First-order Renner splittings in Δ and Φ states

1. Premises and conventions

I derive the shifts of the bending levels of a linear molecule in an orbitally degenerate electronic state, to first order in the coupling between the two electronic components. I keep the orbital quantum number Λ ≥ 1 general and then put Λ = 2 (Δ state) and Λ = 3 (Φ state). Angular momenta are in units of ħ, and z is the axis of the linear molecule. My premises are these.

(a) The nuclei have one doubly degenerate bending mode of angular frequency ω. I leave out stretching and end-over-end rotation. The bending coordinates x and y are dimensionless, in units of √(ħ/μω) with μ the mass of the mode, and their momenta satisfy [x, p_x] = [y, p_y] = i. I define

q₊ = x + iy = q e^(iφ),   q₋ = x − iy = q e^(−iφ).   (1)

The vibrational angular momentum is l = x p_y − y p_x = −i ∂/∂φ.

(b) The electronic space consists of two orthonormal states |+Λ⟩ and |−Λ⟩, with L_z = +Λ and −Λ. I take them to be diabatic, so that the nuclear kinetic energy is a multiple of the unit matrix in this basis. I choose their phases so that the reflection σ, which sends y to −y, exchanges them.

(c) The potential is a Hermitian 2 × 2 matrix in this basis, with elements that are power series in x and y. It is invariant under σ and under a joint rotation of electrons and nuclei about z.

(d) In sections 2 to 6 I omit spin and keep, in each matrix element, the lowest nonconstant power that symmetry allows. Section 7 adds a quartic mean potential and a spin–orbit term.

(e) By a first-order shift I mean the term linear in the perturbation in degenerate Rayleigh–Schrödinger perturbation theory.

2. The form of the coupling

Joint rotations are generated by

K = l + L_z,   (2)

so by (c) the potential commutes with K. I use the same letters for l and K and for their eigenvalues.

A power series in x and y can be rewritten as a series in the monomials q₊^m q₋^n. Such a monomial contains the factor e^(i(m−n)φ) and therefore raises l by m − n.

A diagonal element of the potential leaves L_z unchanged, so it must leave l unchanged, which requires m = n. It is thus a series in q². The reflection σ exchanges the two diagonal elements and does not change q², so they are equal. I set their constant term to zero; their next term is ½ħωq², which defines ω.

The operator |−Λ⟩⟨+Λ| lowers L_z by 2Λ. Its coefficient must raise l by 2Λ, which requires m − n = 2Λ. The lowest such monomial is q₊^(2Λ), and I call its coefficient η. Hermiticity makes the opposite element η* q₋^(2Λ). The reflection exchanges q₊ with q₋ and |+Λ⟩ with |−Λ⟩, and so makes the same element η q₋^(2Λ). Hence η is real. The Hamiltonian is H = H₀ + W, with

H₀ = ½ħω (p_x² + p_y² + q²),
W = η [ q₊^(2Λ) |−Λ⟩⟨+Λ| + q₋^(2Λ) |+Λ⟩⟨−Λ| ].   (3)

The constant η is an energy. To fix its meaning I diagonalise the potential at fixed nuclei. Applying W to

χ± = [ e^(−iΛφ) |+Λ⟩ ± e^(iΛφ) |−Λ⟩ ]/√2

gives Wχ± = ±η q^(2Λ) χ±. The adiabatic surfaces are therefore

U± = ½ħωq² ± η q^(2Λ).   (4)

At φ = 0 the bent molecule lies in the xz plane, and χ₊ is even and χ₋ odd under reflection in that plane. In my convention, then, the even surface minus the odd surface is 2η q^(2Λ). The surfaces separate as q⁴ in a Δ state and as q⁶ in a Φ state, and in both cases they have the same curvature at the linear geometry.

For Λ ≥ 2 and η ≠ 0 the lower of the truncated surfaces (4) falls without bound at large q. For the Hamiltonian (3) I therefore read the shifts in the sense of (e), as coefficients of a formal series. The quartic term of section 7 makes both Δ surfaces confining when its coefficient is at least |η|.

3. The bending oscillator

I start from a_x = (x + i p_x)/√2 and a_y = (y + i p_y)/√2 and form the circular combinations

a₊ = (a_x − i a_y)/√2,   a₋ = (a_x + i a_y)/√2.   (5)

From [a_x, a_x†] = [a_y, a_y†] = 1 it follows that [a₊, a₊†] = [a₋, a₋†] = 1, and that each operator of the plus kind commutes with each of the minus kind. The number operators n₊ = a₊†a₊ and n₋ = a₋†a₋ have the sum a_x†a_x + a_y†a_y and the difference i(a_y†a_x − a_x†a_y), which equals x p_y − y p_x. Thus

H₀ = ħω(v + 1),   v = n₊ + n₋,   l = n₊ − n₋.   (6)

Since n₊ = (v + l)/2 and n₋ = (v − l)/2 are non-negative integers, l runs from −v to v in steps of 2. I fix the phases by building each state from the ground state as

|v, l⟩ = (a₊†)^(n₊) (a₋†)^(n₋) |0, 0⟩ / √(n₊! n₋!).

With this choice

a₊† |v, l⟩ = √(n₊ + 1) |v + 1, l + 1⟩,
a₋ |v, l⟩ = √n₋ |v − 1, l + 1⟩.   (7)

The reflection changes the sign of a_y and so exchanges a₊ with a₋. It follows that σ|v, l⟩ = |v, −l⟩, with no extra sign.

Finally I insert x = (a_x + a_x†)/√2 and y = (a_y + a_y†)/√2 in (1) and compare with (5):

q₊ = a₊† + a₋,   q₋ = a₊ + a₋†.   (8)

So q₊ raises l by one in either of two ways: it creates a quantum of positive circulation or it removes one of negative circulation.

4. Which states are coupled

The unperturbed level v contains 2(v + 1) states, the products of v + 1 vibrational states with two electronic states. By (e) the first-order shifts are the eigenvalues of W within this set. Because W commutes with K, the matrix breaks into blocks of fixed K. Once K and L_z are given, l is fixed by (2), so a block holds at most two states:

|1⟩ = |+Λ⟩ |v, K − Λ⟩,   |2⟩ = |−Λ⟩ |v, K + Λ⟩.   (9)

For either to exist, K must have the parity of v − Λ. State |1⟩ then exists if |K − Λ| ≤ v, and state |2⟩ if |K + Λ| ≤ v. The larger of |K − Λ| and |K + Λ| is |K| + Λ, so both exist if and only if

|K| ≤ v − Λ.   (10)

I call a block paired if it satisfies (10), and unpaired if it holds one state. W has no element diagonal in the electronic state, so an unpaired state has no first-order shift.

For v < Λ no K satisfies (10), and the whole level is unshifted at first order. For v ≥ Λ the paired blocks are K = −(v − Λ), −(v − Λ) + 2, …, v − Λ. There are v − Λ + 1 of them, which leaves 2(v + 1) − 2(v − Λ + 1) = 2Λ unpaired states. The reflection commutes with H and turns K into −K, so the blocks K and −K have the same energies.

5. The matrix element

In a paired block the diagonal elements of W vanish, and the off-diagonal element is ⟨2|W|1⟩ = ηM, where

M(v, K) = ⟨v, K + Λ| q₊^(2Λ) |v, K − Λ⟩.

The two operators in q₊ = a₊† + a₋ commute, so the binomial theorem applies:

q₊^(2Λ) = ∑ C(2Λ, k) (a₊†)^k (a₋)^(2Λ−k),   k = 0, …, 2Λ,   (11)

with C the binomial coefficient. Term k creates k quanta and removes 2Λ − k, so it changes v by 2(k − Λ). The element M is taken between states of equal v, and this selects the single term k = Λ.

In the starting state |v, K − Λ⟩ the occupation numbers are

n₊ = (v + K − Λ)/2,   n₋ = (v − K + Λ)/2.

Condition (10) gives n₋ ≥ Λ, so there are enough quanta to remove. By (7), applying a₋ a total of Λ times gives the square root of n₋(n₋ − 1)…(n₋ − Λ + 1). Applying a₊† a total of Λ times gives the square root of (n₊ + 1)(n₊ + 2)…(n₊ + Λ). I write both products in ascending order and obtain

M = C(2Λ, Λ) √[ ∏ (n₊ + j)(n₋ − Λ + j) ],   j = 1, …, Λ.   (12)

The two factors that carry the same j are

n₊ + j = (v − Λ + 2j + K)/2,
n₋ − Λ + j = (v − Λ + 2j − K)/2,

and their product is [(v − Λ + 2j)² − K²]/4. Each of the Λ values of j thus brings a factor 1/2 out of the square root:

M(v, K) = 2^(−Λ) C(2Λ, Λ) √( ∏ [(v − Λ + 2j)² − K²] ),   j = 1, …, Λ.   (13)

In a paired block v − Λ + 2j ≥ |K| + 2, so every factor is positive and M is real and positive. The block is the symmetric matrix with zeros on the diagonal and ηM off it. Its eigenvectors are (|1⟩ ± |2⟩)/√2, and the energies through first order are

E± = ħω(v + 1) ± ηM(v, K).   (14)

The splitting of the pair is 2|η|M.

Formula (13) also covers the unpaired states. For these v − Λ < |K| ≤ v + Λ, and K has the parity of v − Λ. Hence |K| = v − Λ + 2j for one of the values j = 1, …, Λ. That factor of the product vanishes, and (13) returns the zero shift found in section 4. Such a block contains one level, so the double sign in (14) does not count two states there.

6. Δ and Φ states

For Λ = 2 the prefactor in (13) is C(4, 2)/4 = 3/2, and v − Λ + 2j takes the values v and v + 2. The first-order shifts in a Δ state are

E± − ħω(v + 1) = ±(3/2) η √( [v² − K²] [(v + 2)² − K²] ).   (15)

For Λ = 3 the prefactor is C(6, 3)/8 = 5/2, and v − Λ + 2j takes the values v − 1, v + 1 and v + 3. The first-order shifts in a Φ state are

E± − ħω(v + 1) = ±(5/2) η √( [(v − 1)² − K²] [(v + 1)² − K²] [(v + 3)² − K²] ).   (16)

Both hold under premises (a) to (e), for the values of K that occur in level v. By (10), a first-order splitting first appears at v = 2 in a Δ state and at v = 3 in a Φ state, in each case in the block K = 0. Among the paired blocks of one level, each factor under the root decreases as |K| grows, so the pair with the smallest |K| is split most.

At the threshold v = Λ, K = 0, the occupation numbers are n₊ = 0 and n₋ = Λ. The product in (12) is then (Λ!)², and

M(Λ, 0) = C(2Λ, Λ) Λ! = (2Λ)!/Λ!.   (17)

This is 12 for a Δ state and 120 for a Φ state. The lowest splittings are 24|η| and 240|η| respectively.

I label the vibronic levels Σ, Π, Δ, Φ, Γ for |K| = 0, 1, 2, 3, 4. For K = 0 the reflection exchanges the two states (9), because it reverses both L_z and l without a change of sign. The combination (|1⟩ + |2⟩)/√2 is therefore Σ⁺, with shift +ηM, and (|1⟩ − |2⟩)/√2 is Σ⁻, with shift −ηM. For positive η the Σ⁺ level is the upper one.

I check the prefactor by a route without ladder operators. The normalised eigenfunctions of the two-dimensional oscillator are

ψ(v, l) = (−1)ⁿ √[ n!/(π (n + |l|)!) ] q^|l| Lₙ^|l|(q²) e^(−q²/2) e^(ilφ),   (18)

where n = (v − |l|)/2 and Lₙ^|l| is an associated Laguerre polynomial. The sign (−1)ⁿ makes the coefficient of the highest power of q positive. This matches section 3, where each a₊† or a₋† multiplies the highest term by q₊ or q₋.

In the integral for M the phase factors cancel, and with t = q² the area element becomes π dt after integration over φ. At the threshold both functions have n = 0 and |l| = Λ, so

M(Λ, 0) = (1/Λ!) ∫ t^(2Λ) e^(−t) dt = (2Λ)!/Λ!,

with the integral from 0 to ∞. This agrees with (17). For a case with K ≠ 0, I take the Δ block v = 3, K = 1. It couples l = −1, n = 1, whose polynomial is 2 − t, to l = 3, n = 0. The integral is

M(3, 1) = −(1/√12) ∫ t⁴ (2 − t) e^(−t) dt = (5! − 2·4!)/√12 = 12√3,

and (15) gives (3/2)√(8·24) = 12√3 as well.

7. Quartic mean potential and spin–orbit coupling

Section 2 allows a term gq⁴ on the diagonal of the potential. It has the same degree as the coupling in a Δ state and a lower degree than the coupling in a Φ state, so I now relax (d) to include it. I also give the state a spin S and take the spin–orbit operator to be A L_z S_z, with constant A. The spin projection s, the eigenvalue of S_z, is then conserved along with K. I treat η, g and A together as the perturbation.

To find the diagonal elements of q⁴ I multiply the two operators (8):

q² = (n₊ + n₋ + 1) + a₊†a₋† + a₊a₋.   (19)

Acting on |v, l⟩, the three terms give mutually orthogonal states with quantum numbers v, v + 2 and v − 2. The expectation value of q⁴ is the squared norm of q²|v, l⟩, which is (v + 1)² + (n₊ + 1)(n₋ + 1) + n₊n₋. With n₊n₋ = (v² − l²)/4 this becomes

⟨v, l| q⁴ |v, l⟩ = [3(v + 1)² + 1 − l²]/2.   (20)

State |1⟩ has l = K − Λ and spin–orbit energy +AΛs. State |2⟩ has l = K + Λ and spin–orbit energy −AΛs. Since (K ∓ Λ)² = K² + Λ² ∓ 2KΛ, their diagonal energies are Ē + δ and Ē − δ, where

Ē = ħω(v + 1) + (g/2)[3(v + 1)² + 1 − K² − Λ²],
δ = Λ(gK + As).

The added terms are diagonal in the electronic state, so the off-diagonal element is still ηM. The secular equation of a paired block is (E − Ē)² − δ² − η²M² = 0, with the roots

E± = Ē ± √(δ² + η²M²).   (21)

Here the signs denote the upper and the lower root. When δ = 0, the displacements from Ē are those of (15) and (16). This is the case for K = 0 and s = 0, whatever the values of g and A. When δ ≠ 0, the coupling moves each root outward by

√(δ² + η²M²) − |δ| = η²M²/[ √(δ² + η²M²) + |δ| ] ≤ η²M²/(2|δ|).

A diagonal difference therefore makes the effect of the coupling quadratic in η at small η. The linear shifts (15) and (16) require the two states of the pair to be degenerate before W acts.

8. The next order for the lowest Δ pair

For Λ = 2, K = 0 and s = 0, I can derive the first correction to the splitting in a few lines. The Σ⁺ and Σ⁻ states have the forms f(q)χ₊ and f(q)χ₋, and they do not mix because σ commutes with the Hamiltonian of this block. On them W acts as +ηq⁴ and −ηq⁴. Each component of χ± carries |l| = 2. Each symmetry thus reduces to an oscillator with |l| = 2 perturbed by λq⁴, where λ = g + η for Σ⁺ and λ = g − η for Σ⁻.

From (19),

q²|2, 2⟩ = 3|2, 2⟩ + √3 |4, 2⟩,
q²|4, 2⟩ = √3 |2, 2⟩ + 5|4, 2⟩ + √8 |6, 2⟩,

and combining the two lines gives

q⁴|2, 2⟩ = 12|2, 2⟩ + 8√3 |4, 2⟩ + 2√6 |6, 2⟩.

The last two states lie 2ħω and 4ħω above the first. The second-order energy is therefore

−[ (8√3)²/2 + (2√6)²/4 ] λ²/ħω = −102 λ²/ħω.

The values of λ² for the two symmetries differ by 4gη, so through second order the splitting at v = 2 is

E(Σ⁺) − E(Σ⁻) = 24η (1 − 17g/ħω).   (22)

The terms in η² cancel in this difference, and the relative correction to the first-order splitting is −17g/ħω.

9. Illustration: a model of FeF₂ in a ⁵Δg state

I model F–Fe–F as a linear centrosymmetric molecule in a ⁵Δg state, so that Λ = 2 and S = 2. I take the spin component s = 0, for which A L_z S_z vanishes, so no value of A is needed. The symmetry labels refer to the orbital and vibrational part of the state. The bending coordinates change sign under inversion, so the levels have gerade symmetry for even v and ungerade symmetry for odd v.

I quote energies as wavenumbers and assume ħω = 150 cm⁻¹, η = 0.05 cm⁻¹ and g = 0.1 cm⁻¹. These three are assumed parameters, and the results below belong to the model and not to the real molecule. Since g > η > 0, both surfaces ½ħωq² + (g ± η)q⁴ are confining.

By section 4, the level v = 0 (Δg) and the levels v = 1 (Πu and Φu) are unpaired and have no first-order Renner shift. At v = 2 the Δg and Γg levels are unpaired, and the block K = 0 splits into Σg⁺ and Σg⁻, displaced by ±12η = ±0.60 cm⁻¹ from their mean. By (20) the quartic term raises this mean by 12g and the level v = 0 by 2g. Measured from v = 0, the pair lies at 2ħω + 10g ± 12η, which puts Σg⁺ at 301.6 cm⁻¹ and Σg⁻ at 300.4 cm⁻¹.

The table lists all pairs up to v = 4. It gives the splitting 2ηM from (15), the splitting 2√(δ² + η²M²) from (21) with δ = 2gK, and the splitting from a numerical diagonalisation of H₀ + gq⁴ + W at fixed K. For the diagonalisation I use twelve oscillator states for each electronic component and form the powers of q₊ and q₋ as products of the truncated matrices given by (7) and (8), so that the terms which change v are included. The splittings are in cm⁻¹.

v   |K|   pair        M       from (15)   from (21)   diagonalised
2   0     Σg⁺, Σg⁻   12.00   1.200       1.200       1.187
3   1     Πu, Πu     20.78   2.078       2.117       2.085
4   0     Σg⁺, Σg⁻   36.00   3.600       3.600       3.534
4   2     Δg, Δg     29.39   2.939       3.046       2.987

The two first-order columns coincide for K = 0, where δ vanishes. For the Πu and Δg pairs the quartic term increases the first-order splitting. The values from (21) differ from the diagonalised ones by at most about 2.0 percent. For the lowest pair, (22) lowers the first-order splitting of 1.200 cm⁻¹ by 1.1 percent, to 1.186 cm⁻¹, against 1.187 cm⁻¹ from the diagonalisation.

The splittings from (15) and (21) are compared with the diagonalised one in the figure, for the Δg pair (v = 4, |K| = 2) as functions of η at fixed ħω = 150 cm⁻¹ and g = 0.1 cm⁻¹. The splitting from (21) starts at 2|δ| = 0.80 cm⁻¹, grows quadratically at first, and approaches the straight line (15) only well beyond η = 0.014 cm⁻¹, where ηM = |δ|. The diagonalised splitting lies slightly below the curve from (21) and follows it through both regimes.

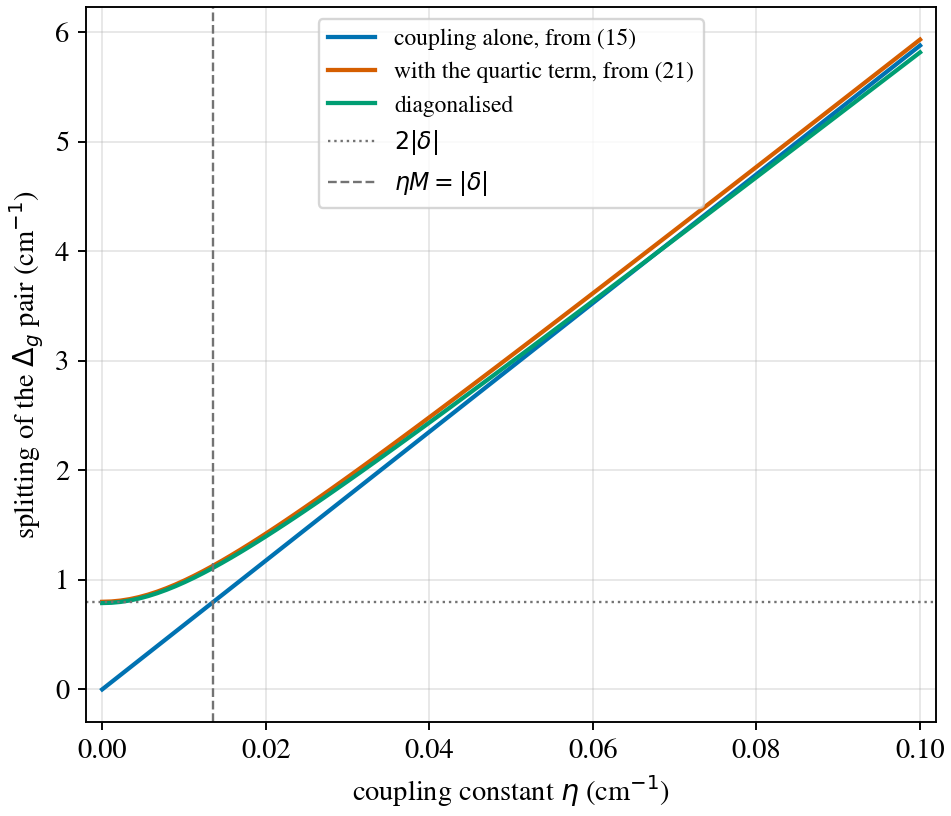

